# The mean-value theorem, the maximum principle and Earnshaw's theorem

## 1. Premises and conventions

Let $D$ be an open, connected region of three-dimensional space, and let $u$ be a real function with continuous second derivatives in $D$. We study the equation

$$\nabla^2u=\lambda u \tag{1}$$

with constant $\lambda$ in three cases:

- $\lambda=0$ is Laplace's equation, and its solutions are called **harmonic**.
- $\lambda=\kappa^2$, with $\kappa>0$, is the screened equation.
- $\lambda=-k^2$, with $k>0$, is the Helmholtz equation.

A function with $\nabla^2u\ge0$ throughout $D$ is called **subharmonic**. A harmonic function and its negative are therefore both subharmonic.

A point $\mathbf x_0$ is a **local maximum** if $u(\mathbf x)\le u(\mathbf x_0)$ in some ball about it. The maximum is **strict** if equality holds at no other point of that ball. Minima are defined with the inequality reversed.

A ball is **admissible** if it lies in $D$ together with its surface. For an admissible ball of radius $R$ and centre $\mathbf x_0$, define the spherical mean

$$\bar u(r)=\frac1{4\pi}\oint u(\mathbf x_0+r\mathbf n)\,d\Omega ,\qquad 0\le r\le R, \tag{2}$$

where $\mathbf n$ is the outward unit vector and $d\Omega$ the element of solid angle. By continuity, $\bar u(r)\to u(\mathbf x_0)$ as $r\to0$. Electromagnetic quantities are in SI units, and the $z$ axis points upward.

## 2. How the mean changes with the radius

> **Predict.** Differentiating (2) with respect to $r$ produces a normal derivative on the sphere. Which theorem turns this into a statement about the inside of the ball?

The range of integration in (2) does not depend on $r$, and $\nabla u$ is continuous, so we may differentiate under the integral. With the surface element $dS=r^2d\Omega$,

$$\bar u'(r)=\frac1{4\pi}\oint\mathbf n\cdot\nabla u\,d\Omega=\frac1{4\pi r^2}\oint\mathbf n\cdot\nabla u\,dS .$$

The last integral is the flux of $\nabla u$ out of the ball. Since the ball is admissible, the divergence theorem applies:

$$\bar u'(r)=\frac1{4\pi r^2}\int_{|\mathbf x-\mathbf x_0|<r}\nabla^2u\,dV=\frac1{r^2}\int_0^r s^2\,\overline{\nabla^2u}(s)\,ds . \tag{3}$$

The second form follows by cutting the ball into shells of volume $4\pi s^2ds$. If $C$ is the largest value of $|\nabla^2u|$ on the closed ball, (3) gives $|\bar u'(r)|\le Cr/3$. Hence $\bar u'(r)\to0$ as $r\to0$.

Multiply (3) by $r^2$, differentiate, and divide by $r^2$:

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{d\bar u}{dr}\right)=\overline{\nabla^2u}(r). \tag{4}$$

The left side is the Laplacian of a function of radius alone. Thus the Laplacian of the mean equals the mean of the Laplacian. Equation (1) has not been used so far, so (3) and (4) hold for any function with continuous second derivatives.

## 3. The three mean-value formulas

> **Predict.** When $u$ obeys (1), equation (4) becomes an ordinary differential equation of second order. It has two independent solutions. What selects the one that describes $\bar u$?

Averaging (1) gives $\overline{\nabla^2u}=\lambda\bar u$. Put $w=r\bar u$. Then

$$w'=\bar u+r\bar u',\qquad w''=2\bar u'+r\bar u''=\frac1r\,(r^2\bar u')' ,$$

and (4) becomes $w''=\lambda w$. The behaviour at the centre supplies both initial conditions: $\bar u$ is finite there, so $w(0)=0$, and $r\bar u'\to0$, so $w'(0)=u(\mathbf x_0)$.

In the three cases the independent solutions are $r$ and $1$, then $\sinh\kappa r$ and $\cosh\kappa r$, and finally $\sin kr$ and $\cos kr$. The condition $w(0)=0$ removes the second member of each pair. The condition on $w'(0)$ fixes the coefficient of the first as $u(\mathbf x_0)$, $u(\mathbf x_0)/\kappa$ or $u(\mathbf x_0)/k$. Dividing by $r$ and setting $r=R$ gives the **mean-value formulas**:

$$\bar u(R)=u(\mathbf x_0)\qquad\text{for }\nabla^2u=0, \tag{5}$$

$$\bar u(R)=u(\mathbf x_0)\,\frac{\sinh\kappa R}{\kappa R}\qquad\text{for }\nabla^2u=\kappa^2u, \tag{6}$$

$$\bar u(R)=u(\mathbf x_0)\,\frac{\sin kR}{kR}\qquad\text{for }\nabla^2u=-k^2u. \tag{7}$$

The factor in (6) exceeds 1, because every term of the series $\sinh\kappa R=\kappa R+(\kappa R)^3/6+\dots$ is positive. The factor in (7) vanishes when $kR$ is a positive multiple of $\pi$. On such a sphere the mean is zero whatever the value at the centre.

How far does the mean depart from a non-zero central value as the sphere grows? The figure shows the ratio $\bar u(R)/u(\mathbf x_0)$ from (5), (6) and (7), plotted against $\kappa R$ in the screened case and $kR$ in the Helmholtz case. All three curves start at 1, but only the harmonic one stays there: the screened ratio rises steadily, while the Helmholtz ratio falls and changes sign at $kR=\pi$.

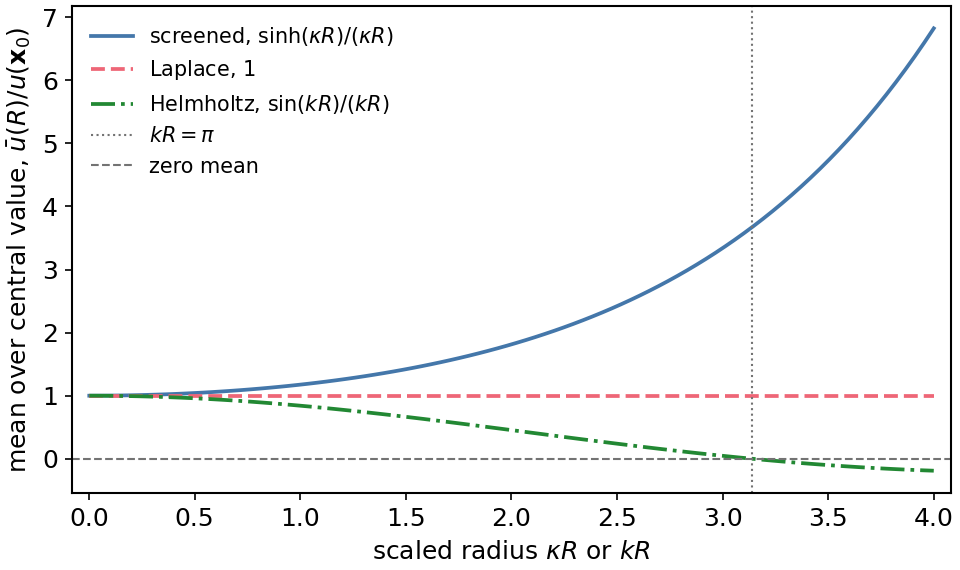

To check (6), take $u=e^{\kappa z}$ and centre the sphere at the origin, where $u=1$. With $t=\cos\theta$ for the polar angle $\theta$,

$$\bar u(R)=\frac12\int_{-1}^1e^{\kappa Rt}\,dt=\frac{\sinh\kappa R}{\kappa R}.$$

The same integral with $u=\cos kz$ gives $\sin(kR)/(kR)$, in agreement with (7).

> **Predict.** The function $u=1/|\mathbf x-\mathbf d|$ is harmonic except at the point $\mathbf d$. Does (5) hold on a sphere about the origin that encloses this point?

Take the polar axis along $\mathbf d$ and let $d=|\mathbf d|>0$. For $R\ne d$,

$$\bar u(R)=\frac12\int_{-1}^1\frac{dt}{\sqrt{R^2+d^2-2Rdt}}=\frac{R+d-|R-d|}{2Rd}.$$

For $R<d$ this equals $1/d$, the value at the centre. For $R>d$ it equals $1/R$, which differs from that value. It is therefore not enough for the surface to lie in the domain: the premise of (5) concerns the whole ball.

## 4. The maximum principle

For a subharmonic function the integrand in (3) is non-negative. The mean cannot decrease as the radius grows, so

$$\bar u(r)\ge u(\mathbf x_0). \tag{8}$$

> **Predict.** Suppose that $\mathbf x_0$ is a local maximum of a subharmonic function. No value on a small sphere exceeds the central value, yet the mean is at least the central value. What must the values on the sphere be?

On every sufficiently small sphere about $\mathbf x_0$, the difference $u(\mathbf x_0)-u$ is continuous and non-negative. If it were positive at one point, it would be positive on a patch around that point, and its mean would be positive. This contradicts (8). The difference therefore vanishes on each of these spheres, and together with the centre they fill a ball.

**Lemma.** A subharmonic function is constant in some ball about any local maximum. In particular, it has no strict local maximum.

Now suppose that $u$ takes its greatest value over $D$ at a point of $D$. Let $E$ be the set of points of $D$ where this value is taken. By the lemma, $E$ contains a ball about each of its points, so it is open. By continuity, $E$ is also closed relative to $D$. A non-empty subset of a connected region that is both open and relatively closed is the whole region. This proves the **strong maximum principle**: a subharmonic function that attains its greatest value inside $D$ is constant.

Add the premises that $D$ is bounded and that $u$ is continuous up to the boundary $\partial D$. A continuous function on a closed, bounded set attains its maximum. If it does so inside $D$, it is constant and takes the same value on $\partial D$. In either case the maximum is attained on the boundary. For harmonic $u$ the argument applies to both $u$ and $-u$, so

$$\min_{\partial D}u\le u(\mathbf x)\le\max_{\partial D}u\qquad\text{for all }\mathbf x\text{ in }D. \tag{9}$$

Local extrema require one further step. A harmonic function with a local maximum or minimum is constant in a ball, by the lemma. Harmonic functions are real-analytic, and by the identity theorem an analytic function that is constant in a ball is constant throughout a connected region. Hence **a non-constant harmonic function has no local maximum or minimum in $D$**.

## 5. Uniqueness in the Dirichlet problem

Let $D$ be bounded. The Dirichlet problem asks for a function, continuous up to the boundary, that obeys $\nabla^2u-\lambda u=f$ in $D$ and equals $h$ on $\partial D$, with $f$ and $h$ given. If $u_1$ and $u_2$ are two solutions, their difference $v=u_1-u_2$ obeys (1) and vanishes on the boundary.

> **Predict.** For which of the three cases must $v$ vanish everywhere? Use the factors in (5), (6) and (7) to decide.

**Laplace case.** Both bounds in (9) are zero, so $v=0$ and there is at most one solution. If instead the two sets of boundary values differ by at most $\varepsilon$, (9) shows that the solutions differ by at most $\varepsilon$ everywhere in $D$.

**Screened case.** Suppose that $v$ is positive somewhere. It then attains a positive maximum at an interior point. By (6), its mean on a small sphere about that point exceeds this maximum, which is impossible. Thus $v\le0$. The same argument applied to $-v$ gives $v\ge0$, and again there is at most one solution.

**Helmholtz case.** The factor in (7) is less than 1, so a positive maximum leads to no such contradiction. In the ball of radius $\pi/k$, the function

$$v=\frac{\sin kr}{kr}$$

is smooth, obeys the Helmholtz equation, has a strict maximum at the centre and vanishes on the surface. Any multiple of it can be added to a solution, so uniqueness fails for this region.

The premise of boundedness is needed even for Laplace's equation. Outside a sphere of radius $R$, the two harmonic functions $0$ and $1-R/r$ have the same boundary values.

## 6. Earnshaw's theorem

We call an equilibrium **stable** if the potential energy has a strict local minimum there.

Consider a rigid body of mass $m$ and fixed orientation, with its centre of mass at $\mathbf X=(X,Y,Z)$. It carries fixed point charges $q_\alpha$ at the positions $\mathbf X+\mathbf s_\alpha$. It moves in vacuum under uniform gravity $g$ and in the electrostatic potential $\phi$ of external charges that are held in place. The body stays clear of those charges, so Gauss's law gives $\nabla^2\phi=0$ at each $q_\alpha$. The mutual energy of the body's own charges is constant and may be dropped:

$$U(\mathbf X)=\sum_\alpha q_\alpha\,\phi(\mathbf X+\mathbf s_\alpha)+mgZ . \tag{10}$$

> **Predict.** Can some choice of positive and negative charges, helped by gravity, give (10) a strict minimum?

Each term of the sum is harmonic in $\mathbf X$, whatever the sign of $q_\alpha$. The gravitational term is linear and so is harmonic too. Hence $\nabla_X^2U=0$, and the lemma applies to $-U$. Either $U$ is constant in a ball about a given position, or every ball about that position contains points of lower energy.

This is **Earnshaw's theorem**: under these premises the body has no stable equilibrium. Allowing it to rotate does not create one, because a strict minimum with respect to position and orientation would also be a strict minimum with respect to position at that orientation.

## 7. The square of a static magnetic field

Let $\mathbf B$ be a static applied field with continuous second derivatives, in a region $D$ that contains none of its sources. There $\nabla\cdot\mathbf B=0$ and $\nabla\times\mathbf B=0$, so

$$\nabla^2\mathbf B=\nabla(\nabla\cdot\mathbf B)-\nabla\times(\nabla\times\mathbf B)=0 .$$

Each Cartesian component $B_j$ is harmonic. A permanent moment $\boldsymbol\mu$ of fixed orientation has the energy $-\boldsymbol\mu\cdot\mathbf B$, a linear combination of these components. Earnshaw's theorem therefore extends to rigid bodies that carry permanent moments.

> **Predict.** Is $B^2=\sum_jB_j^2$ harmonic as well? If not, does its Laplacian have a definite sign?

The product rule gives $\nabla^2B_j^2=2B_j\nabla^2B_j+2|\nabla B_j|^2$, and the first term vanishes. Summing over $j$, with $\partial_i=\partial/\partial x_i$,

$$\nabla^2B^2=2S,\qquad S=\sum_{i,j}(\partial_iB_j)^2\ge0 . \tag{11}$$

So $B^2$ is subharmonic. At a local maximum it would be constant in a ball, by the lemma. Then (11) would force $S=0$ in that ball, so that every component would be constant there and, by analyticity, throughout $D$. Hence **in a non-uniform static field, $B^2$ has no local maximum in the source-free region**.

The mean-value theorem also gives the amount by which the mean of $B^2$ exceeds its central value. By (5), the mean of $\mathbf B$ over a sphere is $\mathbf B(\mathbf x_0)$. Expanding the square on the right below and using this fact gives

$$\overline{B^2}-B^2(\mathbf x_0)=\overline{|\mathbf B-\mathbf B(\mathbf x_0)|^2}. \tag{12}$$

The excess is the variance of the field over the sphere.

> **Predict.** Equation (11) rules out a maximum. Does it allow a minimum at which the field is not zero, and does it guarantee one at a point where $\nabla B^2=0$?

For positive constants $B_0$, $b$ and $\beta$, consider

$$\mathbf B=\Big(bx-\beta xz,\;-by-\beta yz,\;B_0+\beta z^2-\tfrac12\beta(x^2+y^2)\Big).$$

Its divergence is $(b-\beta z)+(-b-\beta z)+2\beta z=0$. Its curl vanishes because $\partial_iB_j=\partial_jB_i$ for each pair of indexes. Squaring gives

$$B^2=B_0^2+(b^2-B_0\beta)(x^2+y^2)+2B_0\beta z^2+\dots,$$

where the omitted terms are of third and fourth degree. For $b^2>B_0\beta$ the origin is a strict minimum with a non-zero field. For $b^2<B_0\beta$ it is a saddle point. In both cases the Laplacian at the origin is $4b^2$, as (11) requires. A minimum is thus allowed but not guaranteed.

## 8. A body with an induced moment

Take a rigid body of fixed orientation, volume $V$, uniform density $\rho$ and mass $m=\rho V$. Let it have a uniform, isotropic, dimensionless susceptibility $\chi$. We work to first order in $\chi$, so the magnetisation is $\mathbf M=\chi\mathbf B/\mu_0$, where $\mathbf B$ is the applied field and $\mu_0$ the vacuum permeability. The sources of $\mathbf B$ are held fixed, and the body stays within $D$.

> **Predict.** A permanent moment has the energy $-\boldsymbol\mu\cdot\mathbf B$. Is the energy per volume of the induced magnetisation equal to $-\mathbf M\cdot\mathbf B$?

Start from the force. A moment $\boldsymbol\mu$ feels the force $F_i=\sum_j\mu_j\,\partial_iB_j$, so the force per volume has the components

$$\sum_jM_j\,\partial_iB_j=\frac{\chi}{\mu_0}\sum_jB_j\,\partial_iB_j=\frac{\chi}{2\mu_0}\,\partial_iB^2 .$$

The energy per volume is therefore $-\chi B^2/(2\mu_0)=-\tfrac12\mathbf M\cdot\mathbf B$. The factor $\tfrac12$ arises because the moment changes in proportion to the field as the body moves. Integrating over the body and adding gravity,

$$U(\mathbf X)=-\frac{\chi}{2\mu_0}\int_{\text{body}}B^2(\mathbf X+\mathbf s)\,d^3s+mgZ . \tag{13}$$

The range of $\mathbf s$ does not depend on $\mathbf X$, so the Laplacian passes under the integral. By (11),

$$\nabla_X^2U=-\frac{\chi V}{\mu_0}\,\langle S\rangle , \tag{14}$$

where $\langle S\rangle$ is the average of $S$ over the volume of the body.

> **Predict.** Which sign of $\chi$ permits a stable equilibrium?

For a paramagnet, $\chi>0$, equation (14) makes $-U$ subharmonic. By the lemma $U$ has no strict local minimum, so there is no stable equilibrium.

For a diamagnet, $\chi<0$, the energy $U$ itself is subharmonic. The lemma now excludes a strict maximum and leaves a minimum possible. At a minimum, the matrix of second derivatives of $U$ has the eigenvalues $m\omega_i^2$, where the $\omega_i$ are the angular frequencies of small translational oscillations. The trace of that matrix is $\nabla_X^2U$, so (14) gives the sum rule

$$\omega_1^2+\omega_2^2+\omega_3^2=\frac{|\chi|}{\mu_0\rho}\,\langle S\rangle . \tag{15}$$

## 9. Numerical illustration: a diamagnetic grain with the density of graphite

Place a diamagnetic sphere of radius $r_g$ in the model field

$$\mathbf B=G\left(-\tfrac12x,\,-\tfrac12y,\,z\right),\qquad B^2=G^2\left[\tfrac14(x^2+y^2)+z^2\right],$$

taken to hold over all positions considered. This field has zero divergence and zero curl, and $B^2$ has a strict minimum at the origin. Here $S=\tfrac32G^2$, so $\nabla^2B^2=3G^2$. Equation (3) then says that the mean of $B^2$ grows with the radius at the rate $G^2r$. About any centre,

$$\overline{B^2}(R)=B^2(\mathbf x_0)+\tfrac12G^2R^2 . \tag{16}$$

> **Predict.** Does the height at which the grain floats depend on its radius?

Average (16) over the shells of the grain, with the weight $3s^2ds/r_g^3$ for a shell of radius $s$. The result is $\langle B^2\rangle=B^2(\mathbf X)+\tfrac3{10}G^2r_g^2$. The added term is independent of position and exerts no force. Inserting this average in (13) and completing the square in $Z$ gives

$$U=U_0+\tfrac12m\omega_z^2\left[\tfrac14(X^2+Y^2)+(Z-Z_0)^2\right], \tag{17}$$

where $U_0$ is a constant and

$$\omega_z^2=\frac{|\chi|G^2}{\mu_0\rho},\qquad Z_0=-\frac{g}{\omega_z^2}. \tag{18}$$

The energy has a strict minimum at $(0,0,Z_0)$, and this position is independent of $r_g$. The horizontal frequencies are $\omega_x=\omega_y=\omega_z/2$. The three squared frequencies add up to $\tfrac32\omega_z^2$, in agreement with (15).

For the density we use the compiled lattice constants of graphite, $a$ = 2.461 Å (Wikipedia) and $c$ = 6.7076 Å (Lebedeva 2016, AB stacking). We take a hexagonal cell of volume $\tfrac{\sqrt3}{2}a^2c$ with two layers of two atoms each, and an atomic mass $m_C$ = 12.011 amu. Then $\rho=8m_C/(\sqrt3\,a^2c)$, which is 2268 kg/m³.

The model has three assumed parameters: an isotropic susceptibility $\chi$ = −0.0002, a gradient $G$ = 500 T/m and a grain radius $r_g$ = 0.02 mm. The results below belong to this model and are not properties of graphite. With $g$ = 9.81 m/s², equation (18) gives:

| Quantity | Value |
|---|---|
| Equilibrium height $Z_0$, measured from the zero of the field | −0.559 mm |
| Field strength at the centre of the grain, $-GZ_0$ | 0.280 T |
| Vertical frequency $\omega_z/2\pi$ | 21.1 Hz |
| Horizontal frequency $\omega_x/2\pi$ | 10.5 Hz |

> **Predict.** Draw a sphere of radius $R$ = 0.2 mm about the equilibrium point. Which of $B_z$, $B^2$ and $U$ have a mean on it equal to their central value?

The component $B_z$ is harmonic, so by (5) its mean equals its central value, −0.280 T. The mean of $B^2$ is 0.0831 T² by (16), which exceeds the central value of 0.0781 T².

For the energy, move the centre of the grain to the point of the sphere with $t=\cos\theta$. Equation (17) gives

$$U-U_0=\tfrac18m\omega_z^2R^2\,(1+3t^2).$$

Since $t^2$ has the mean $\tfrac13$, the mean rise is $\tfrac14m\omega_z^2R^2$. For the grain's mass of 7.60 × 10⁻¹¹ kg this is 1.33 × 10⁻¹⁴ J, whereas (5) makes the mean rise zero for the rigidly charged body of (10). The smallest rise occurs on the equator and is $\tfrac18m\omega_z^2R^2$, or 6.67 × 10⁻¹⁵ J. The energy of the model grain thus increases in every direction, and it floats in stable equilibrium in the static field.